Appendix A. Egg-box energy and force from Poisson summation

A.1 Grid, transform and premises

An integral over all space is unchanged when its integrand is translated, whereas a sum over the points of a fixed grid can change. The resulting dependence of an energy on the position of an atom relative to the grid is called the egg-box effect, and the negative gradient of that energy is the egg-box force.

Let h₁, h₂, h₃ be three linearly independent vectors. The grid consists of the points

r_n = n₁h₁ + n₂h₂ + n₃h₃,   (A1)

where n = (n₁, n₂, n₃) runs over all triples of integers. The parallelepiped spanned by the three vectors is the grid cell C, with volume w = |h₁·(h₂ × h₃)|. Dual vectors K₁, K₂, K₃ are defined by K_i·h_j = 2πδ_ij. The reciprocal vectors of the grid are their integer combinations, and they satisfy

exp(iK·r_n) = 1   for   K = m₁K₁ + m₂K₂ + m₃K₃,   (A2)

because K·r_n = 2π(m₁n₁ + m₂n₂ + m₃n₃). On a simple cubic grid of spacing h the shortest nonzero K have length 2π/h.

The continuous Fourier transform is taken with the convention

F̃(k) = ∫ F(r) exp(−ik·r) d³r,   F(r) = (2π)⁻³ ∫ F̃(k) exp(ik·r) d³k.   (A3)

Three premises are used throughout.

(i) The integrand belonging to an atom at R is F(r − R), where F is real and its shape does not depend on R. The grid stays fixed when the atom moves.

(ii) F is infinitely differentiable, and F and all its derivatives decrease faster than any inverse power of |r|. Repeated integration by parts in (A3) then shows that F̃ decreases faster than any inverse power of |k|.

(iii) The integral is replaced by a sum in which every grid point has the weight w:

E(R) = w Σ_n F(r_n − R).   (A4)

When F is an energy density, E is an energy, and the force is defined as the total derivative f = −∇E with respect to R. The integral that (A4) replaces is E₀ = ∫ F(r − R) d³r = F̃(0). It does not depend on R and gives no force.

The infinite sum (A4) also describes the FFT grid of a periodic simulation cell with edges N₁h₁, N₂h₂, N₃h₃, where the N_i are positive integers. In such a cell the integrand is the sum of the images F(r − R − L) over all cell translations L, and it is sampled at the N₁N₂N₃ points of one cell. As r_n runs over these points and L over the translations, r_n − L visits every point of the infinite grid once, so the double sum equals (A4). The primitive reciprocal vectors of the simulation cell are K_i/N_i, and the vectors K of (A2) form a sublattice of the lattice that they generate.

A.2 Poisson summation

The first step is to show that E is periodic. Replacing R by R + r_l, where r_l is a grid point, turns r_n − R into r_(n−l) − R. This relabels the terms of (A4), so E(R + r_l) = E(R).

The second step is to show that E is smooth. For R in a bounded region, premise (ii) bounds the terms of (A4) by a constant times (1 + |r_n|)⁻⁴, and the sum of this bound over a three-dimensional grid converges. The same holds for every series obtained by differentiating (A4) term by term. By the Weierstrass test all these series converge uniformly, so E is infinitely differentiable and may be integrated and differentiated term by term.

A smooth periodic function equals its Fourier series. By (A2) the plane waves with the period of the grid are those with wave vectors K, so

E(R) = Σ_K e_K exp(−iK·R),   e_K = (1/w) ∫_C E(R) exp(iK·R) d³R.   (A5)

The expression for e_K follows from orthogonality. With R = t₁h₁ + t₂h₂ + t₃h₃ and each t_i between 0 and 1, the cell average of exp[i(K − K′)·R] is a product of three integrals of exp[2πi(m_i − m_i′)t_i]. It equals 1 for K = K′ and 0 otherwise.

The third step is to evaluate the coefficients. Insert (A4) into (A5), where the factors w cancel, and substitute u = r_n − R in the term with index n. The Jacobian has modulus 1, and (A2) gives exp(iK·R) = exp(−iK·u). The variable u ranges over the inverted and shifted cell r_n − C, and these cells fill space without overlapping. Hence

e_K = Σ_n ∫_(r_n − C) F(u) exp(−iK·u) d³u = ∫ F(u) exp(−iK·u) d³u = F̃(K).   (A6)

Substitution into (A5) gives the Poisson summation formula for the grid energy,

E(R) = Σ_K F̃(K) exp(−iK·R) = E₀ + Σ_(K≠0) F̃(K) exp(−iK·R).   (A7)

The error of the grid integration is thus fixed by the continuous transform at the nonzero reciprocal vectors of the grid. These are the components that the grid cannot distinguish from a constant, since by (A2) each of the corresponding plane waves equals 1 at every grid point. The same three steps apply in one dimension, with w replaced by the spacing h and K by 2πm/h.

A.3 Force and general consequences

The rapid decrease of F̃ allows (A7) to be differentiated term by term:

f(R) = Σ_(K≠0) iK F̃(K) exp(−iK·R).   (A8)

Differentiating (A4) instead gives the same force as a grid sum, f(R) = w Σ_n (∇F)(r_n − R). Every term with K ≠ 0 averages to zero over the cell, so the cell average of E is E₀ and the cell average of f vanishes.

Because F is real, F̃(−K) is the complex conjugate of F̃(K). Write F̃(K) = |F̃(K)| exp(iφ_K). The pair K, −K then contributes

2|F̃(K)| cos(K·R − φ_K)   to E,
2|F̃(K)| sin(K·R − φ_K) K   to f.   (A9)

Amplitude will mean the modulus of the coefficient of a cosine or sine, which is half the peak-to-peak variation of that term. For each pair the force is directed along K, is displaced from the energy by a quarter period, and has |K| times the amplitude of the energy.

Parseval's theorem applied to (A7) gives the mean square error,

(1/w) ∫_C [E(R) − E₀]² d³R = Σ_(K≠0) |F̃(K)|².   (A10)

The right side is a sum of non-negative terms. The energy is therefore independent of R if F̃ vanishes at every nonzero K, and it varies with R if F̃ is nonzero at any one of them.

For projection in real space the integrand is a product F = βψ of a projector β and an orbital ψ, both centred on the atom. By the convolution theorem,

F̃(k) = (2π)⁻³ ∫ β̃(k′) ψ̃(k − k′) d³k′.   (A11)

Suppose that β̃ vanishes for wave numbers above G_β and that ψ̃ vanishes for wave numbers above G_ψ. The integrand of (A11) is zero unless both |k′| ≤ G_β and |k − k′| ≤ G_ψ, so by the triangle inequality F̃ vanishes for |k| > G_β + G_ψ. On a simple cubic grid the sum then reproduces the overlap integral at every R, provided that

G_β + G_ψ < 2π/h.   (A12)

For an orbital with G_ψ = π/(2h), for example, any projector with G_β < 3π/(2h) meets this condition.

A.4 Gaussian integrand

Take F(r) = A exp(−ar²), with A real and a > 0, which satisfies premise (ii). Let the grid have mutually perpendicular axes with spacings h_x, h_y, h_z, and write R = (X, Y, Z).

The transform factorises into three integrals of the form J(k) = ∫ exp(−ax²) exp(−ikx) dx. Differentiation with respect to k brings down a factor −ix. Since x exp(−ax²) is −1/(2a) times the derivative of exp(−ax²), an integration by parts gives dJ/dk = −kJ/(2a). With the Gaussian integral J(0) = √(π/a), the solution is

J(k) = √(π/a) exp[−k²/(4a)],   (A13)

and therefore

F̃(k) = E₀ exp[−k²/(4a)],   E₀ = A(π/a)^(3/2).   (A14)

For A ≠ 0 this transform has no zeros, so by (A10) a ripple is present at every finite spacing.

The grid sum factorises in the same way as the transform:

E(R) = E₀ Θ_x Θ_y Θ_z.   (A15)

Here Θ_x is the function Θ(X) defined below, evaluated with h = h_x, and Θ_y and Θ_z are its counterparts for the other axes. Applying the one-dimensional form of (A7) with (A13), and combining the terms m and −m, gives

Θ(X) = h√(a/π) Σ_n exp[−a(nh − X)²] = 1 + 2 Σ_(m≥1) q^(m²) cos(mθ),   (A16)

where

σ = π²/(ah²),   q = exp(−σ),   θ = 2πX/h.   (A17)

The exponent arises from k²/(4a) = m²σ at k = 2πm/h. Since 0 < q < 1, the harmonics decrease with m. Halving the spacing multiplies σ by 4 and replaces q by q⁴.

Separating the first harmonic gives the relative ripple per axis,

Θ(X) − 1 = 2 exp[−π²/(ah²)] cos(2πX/h) + ρ,   |ρ| ≤ 2q⁴/(1 − q⁵).   (A18)

To prove the bound, note that (m − 2)(m − 3) ≥ 0 for every integer m, which is the same as m² ≥ 4 + 5(m − 2). With j = m − 2, the terms with m ≥ 2 are then bounded in modulus by the geometric series 2q⁴ Σ_(j≥0) q^(5j), whose sum is the stated bound. Relative to the amplitude 2q of the first harmonic, the remainder is at most q³/(1 − q⁵). When (A18) is inserted into (A15), the ripples of the three axes add to first order, and the terms that couple different axes contain products of two or three factors q.

Now move the atom along x at fixed Y and Z, and put h = h_x. The energy is E⊥Θ(X), where E⊥ = E₀Θ_yΘ_z is constant along the path. Differentiating (A16) gives

f_x = (4π/h) E⊥ Σ_(m≥1) m q^(m²) sin(mθ) = (4π/h) E⊥ [q sin θ + ρ′],
|ρ′| ≤ q⁴(2 − q⁵)/(1 − q⁵)².   (A19)

This bound follows from the same inequality for m², together with Σ_(j≥0) (j + 2)z^j = (2 − z)/(1 − z)² at z = q⁵.

The first harmonics of the energy and of the force consequently have the amplitudes

ΔE = 2|E⊥| exp[−π²/(ah²)],   Δf = (2π/h) ΔE.   (A20)

For the harmonic of order m the ratio of the amplitudes is 2πm/h, in agreement with (A9). Equation (A20) describes the complete curves up to the remainders bounded in (A18) and (A19). For E⊥ > 0 the first harmonic has its maxima on the grid planes X = nh, and its force pushes the atom towards the positions midway between them. For E⊥ < 0 maxima and minima are interchanged.

A.5 Separable projectors in real space

Let the nonlocal operator of the atom be Σ_μ D_μ |β_μ⟩⟨β_μ|, with real projectors β_μ and real strengths D_μ that have the dimension of energy. For real orbitals ψ_j, each doubly occupied, its energy is

E_nl = 2 Σ_μ D_μ Σ_j (c_μj)².   (A21)

Projection in real space means that the overlaps are evaluated as grid sums,

c_μj(R) = w Σ_n β_μ(r_n − R) ψ_j(r_n − R).   (A22)

In keeping with premise (i), projectors and orbitals both move rigidly with the atom. They are normalised by continuous integrals, are not renormalised on the grid, and are not truncated. Each overlap is then a sum of the form (A4) with F = β_μψ_j, so Poisson summation applies to the overlaps, and the energy follows by squaring them.

Take a simple cubic grid of spacing h, and one s function and three p functions of Gaussian form for both the projectors and the orbitals:

β_s = (2b/π)^(3/4) exp(−br²),   β_x = 2√b x β_s,
ψ_s = (2g/π)^(3/4) exp(−gr²),   ψ_x = 2√g x ψ_s,   (A23)

with b > 0, g > 0 and corresponding definitions for y and z. The s functions have unit norm by the Gaussian integral. So do the p functions, because the mean of x² is 1/(4b) with the weight β_s² and 1/(4g) with the weight ψ_s². The s projector has the strength D_s and the three p projectors share the strength D_p.

Every product β_μψ_j is a polynomial times exp(−ar²), with a = b + g. Along one axis the polynomial has degree 0, 1 or 2, so two further sums are needed besides Θ. With u_n = nh − X, define

Λ(X) = h√(a/π) Σ_n √(2a) u_n exp(−au_n²),
Φ(X) = h√(a/π) Σ_n 2a u_n² exp(−au_n²).   (A24)

The first derivative of exp(−au_n²) with respect to X is 2au_n exp(−au_n²), and the second is (4a²u_n² − 2a) exp(−au_n²). Hence Λ = Θ′/√(2a) and Φ = Θ + Θ″/(2a), where the primes on Θ denote derivatives with respect to X. Inserting the series (A16) and using (2π/h)²/(2a) = 2σ gives

Λ(X) = −2√(2σ) Σ_(m≥1) m q^(m²) sin(mθ),
Φ(X) = 1 + 2 Σ_(m≥1) (1 − 2σm²) q^(m²) cos(mθ).   (A25)

As h tends to zero, Θ and Φ tend to 1 and Λ tends to 0.

Introduce λ = 2√(bg)/a. The two normalisation constants of the s functions, multiplied by (π/a)^(3/2), give λ^(3/2). In terms of the sums (A24), a p projector supplies the further factor 2√b/√(2a) = √(2b/a), and a p orbital supplies √(2g/a). The product of these two factors is λ. With the projector index written first, the overlaps are

c_ss = λ^(3/2) Θ_x Θ_y Θ_z,
c_xx = λ^(5/2) Φ_x Θ_y Θ_z,
c_xy = λ^(5/2) Λ_x Λ_y Θ_z,
c_sx = λ^(3/2) √(2g/a) Λ_x Θ_y Θ_z,
c_xs = λ^(3/2) √(2b/a) Λ_x Θ_y Θ_z,   (A26)

and the remaining ones follow by permuting the axes. In the continuum limit the off-diagonal overlaps vanish, and E_nl becomes E_s + E_p, with

E_s = 2D_s λ³,   E_p = 6D_p λ⁵.   (A27)

Next expand (A21) in powers of q, treating polynomials in σ as coefficients. Each off-diagonal overlap contains at least one factor Λ, which is of order q, so its square has no first-order term. For the diagonal overlaps, (A16) and (A25) give Θ² = 1 + 4q cos θ and Φ² = 1 + 4(1 − 2σ)q cos θ to first order. Let θ_x, θ_y, θ_z be the phases (A17) of the three axes, and let S = cos θ_x + cos θ_y + cos θ_z. In the sum over the p shell a given axis appears once through Φ² and twice through Θ², so its cosine has the coefficient 4q[(1 − 2σ) + 2]. To first order, therefore,

(c_ss)² = λ³ (1 + 4qS),
(c_xx)² + (c_yy)² + (c_zz)² = λ⁵ [3 + 4q(3 − 2σ)S].   (A28)

Inserting (A28) into (A21) gives the egg-box energy of the projectors to first order in q,

E_nl = E_s + E_p + W [cos(2πX/h) + cos(2πY/h) + cos(2πZ/h)],
W = W_s + W_p,   W_s = 4qE_s,   W_p = 4q(1 − 2σ/3)E_p.   (A29)

Its negative derivative is the egg-box force to the same order,

f_x = (2π/h) W sin(2πX/h),   (A30)

with corresponding expressions for f_y and f_z. The amplitudes per axis are ΔE = |W| and Δf = (2π/h)|W|, so the ratio found in (A20) is preserved. Since S ranges from −3 to 3, the first-order energy varies by 6|W| over the grid cell. The first-order force reaches its largest magnitude, √3 Δf, where all three sines have modulus 1.

The relative energy ripple of the s channel is 4q per axis, twice that of the overlap, because the energy is quadratic in the overlap. The p channel carries the additional factor 1 − 2σ/3, which is negative for σ > 3/2 and exceeds 1 in modulus for σ > 3. Squaring also changes the order of the higher harmonics:

Θ² = 1 + 4q cos θ + 2q²(1 + cos 2θ) + terms of order q⁴ and higher.   (A31)

The projector energy thus acquires a second harmonic and a shift of its cell average at order q². For the linear sum (A16), by comparison, the second harmonic is of order q⁴ and the average is unshifted.

The force (A30) includes the motion of both factors in (A22). Differentiating β_s while holding ψ_s fixed would bring down 2bu_n in place of 2au_n, and would give the fraction b/a of the derivative of c_ss.

A.6 Spacing for a prescribed force tolerance

By (A17), 2π/h = 2√(aσ). For σ > 3/2, equations (A29) and (A30) and the triangle inequality give

Δf ≤ B(σ) = 8√(aσ) exp(−σ) [|E_s| + (2σ/3 − 1)|E_p|].   (A32)

Equality holds when E_s and E_p have opposite signs, because W_s and W_p then have the same sign.

The function √σ exp(−σ) in the s term decreases for σ > 1/2. The function √σ (2σ/3 − 1) exp(−σ) in the p term has the derivative −(4σ² − 12σ + 3) exp(−σ)/(6√σ), which is negative beyond the larger root of the quadratic, σ_c = (3 + √6)/2. For σ > σ_c, B therefore decreases monotonically to zero. Given a positive tolerance f_tol below B(σ_c), the equation B(σ*) = f_tol has a single solution σ* above σ_c. The first-order force amplitude per axis stays within the tolerance for all spacings

h ≤ h* = π/√(aσ*).   (A33)

A.7 Numerical illustration: a model Mg atom with semicore projectors

Consider a model Mg atom that stands for a cation site in a memory oxide. Its semicore is assumed to consist of one filled s shell and one filled p shell, with the orbitals and projectors (A23). The assumed parameters are the projector exponent b = 10 Å⁻², the orbital exponent g = 6 Å⁻², and the strengths D_s = 10 eV and D_p = −10 eV. All the results below belong to this model and refer to its nonlocal energy (A21).

The product exponent is a = 16 Å⁻², and λ = 0.968. Equation (A27) gives the continuum energies E_s = 18.2 eV and E_p = −51.1 eV. For three spacings of a simple cubic grid, (A17), (A29) and (A30) give the following values, where 2q is the relative ripple per axis of the overlap c_ss.

h (Å)    σ    2q    W_s (meV)    W_p (meV)    Δf (meV/Å)
0.30    6.85    0.00211    76.6    769    1.77 × 10⁴
0.25    9.87    1.03 × 10⁻⁴    3.76    58.9    1580
0.20    15.4    4.01 × 10⁻⁷    0.0146    0.381    12.4

At all three spacings W_s and W_p are both positive, since the negative factor 1 − 2σ/3 multiplies a negative E_p. The first-order energy is thus highest with the atom on a grid point and lowest with the atom at the centre of a grid cell.

At h = 0.25 Å the p shell contributes 15.7 times as much ripple as the s shell. This ratio is the product of |E_p/E_s| = 2.81 and |1 − 2σ/3| = 5.58. The total amplitudes per axis are ΔE = 62.70 meV and Δf = 1.576 eV/Å, and the first-order energy varies by 0.376 eV over the grid cell.

These amplitudes can be checked against the real-space sums, without Poisson summation or expansion in q. On the line Y = Z = 0 the sums Λ_y and Λ_z vanish, because their terms cancel in pairs. With Θ₀ = Θ(0) and Φ₀ = Φ(0), equations (A21) and (A26) reduce to

E_nl(X) = E_s Θ_x² Θ₀⁴ + (E_p/3)(Φ_x² Θ₀⁴ + 2Θ_x² Φ₀² Θ₀²) + (4λ³/a)(gD_s + bD_p) Λ_x² Θ₀⁴.   (A34)

Evaluate Θ, Λ and Φ from their defining sums in (A16) and (A24) at h = 0.25 Å. Half the difference between E_nl(0) and E_nl(h/2) is then 62.75 meV, and the force at X = h/4, from the differentiated sums, is 1.577 eV/Å. The energy amplitude exceeds its first-order value by 0.087 percent. The ratio of the directly summed force to the directly summed energy amplitude is 25.133 Å⁻¹, in agreement with 2π/h = 25.133 Å⁻¹.

Finally, prescribe the tolerance f_tol = 1 meV/Å. Because E_s and E_p have opposite signs, (A32) holds as an equality, and its solution is σ* = 18.2. By (A33) the model meets the tolerance for spacings up to h* = 0.184 Å. Refining the grid from 0.25 Å to h* multiplies the number of points per unit volume by 2.50 and divides the first-order force amplitude by 1580.

The spacing h is varied in the figure, which shows the first-order force amplitude Δf, its s-shell part and the force from the real-space sums (A34) at X = h/4, Y = Z = 0, for fixed b = 10 Å⁻², g = 6 Å⁻², D_s = 10 eV and D_p = −10 eV. On the logarithmic scale the first-order result is indistinguishable from the real-space sums, and it falls ever more steeply as the grid is refined, reaching f_tol at h* = 0.184 Å. The s-shell part lies far below the total throughout, so the p shell sets the required spacing.

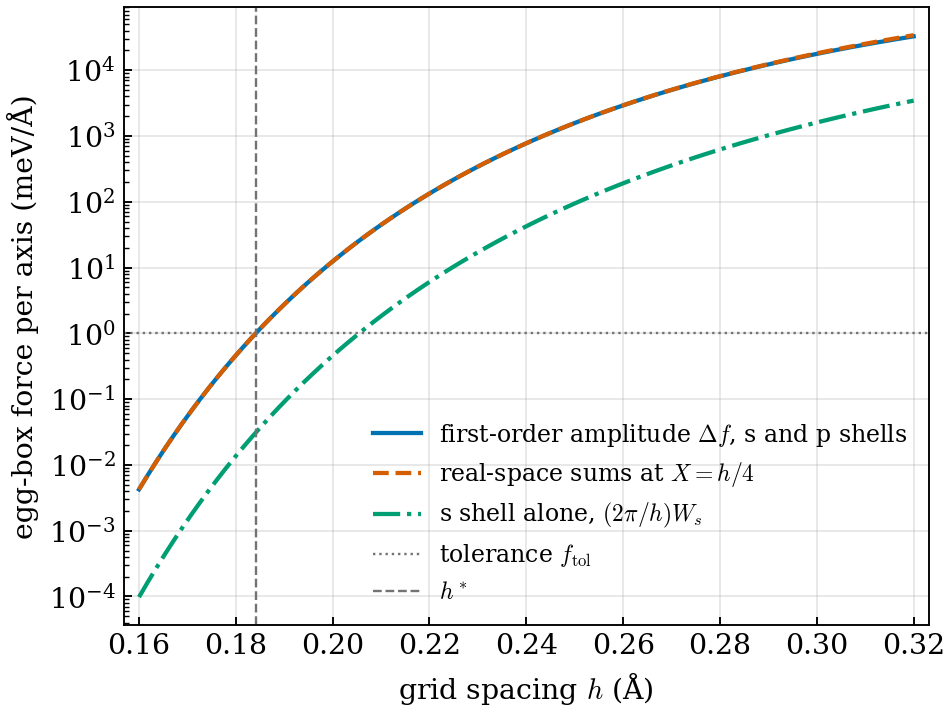

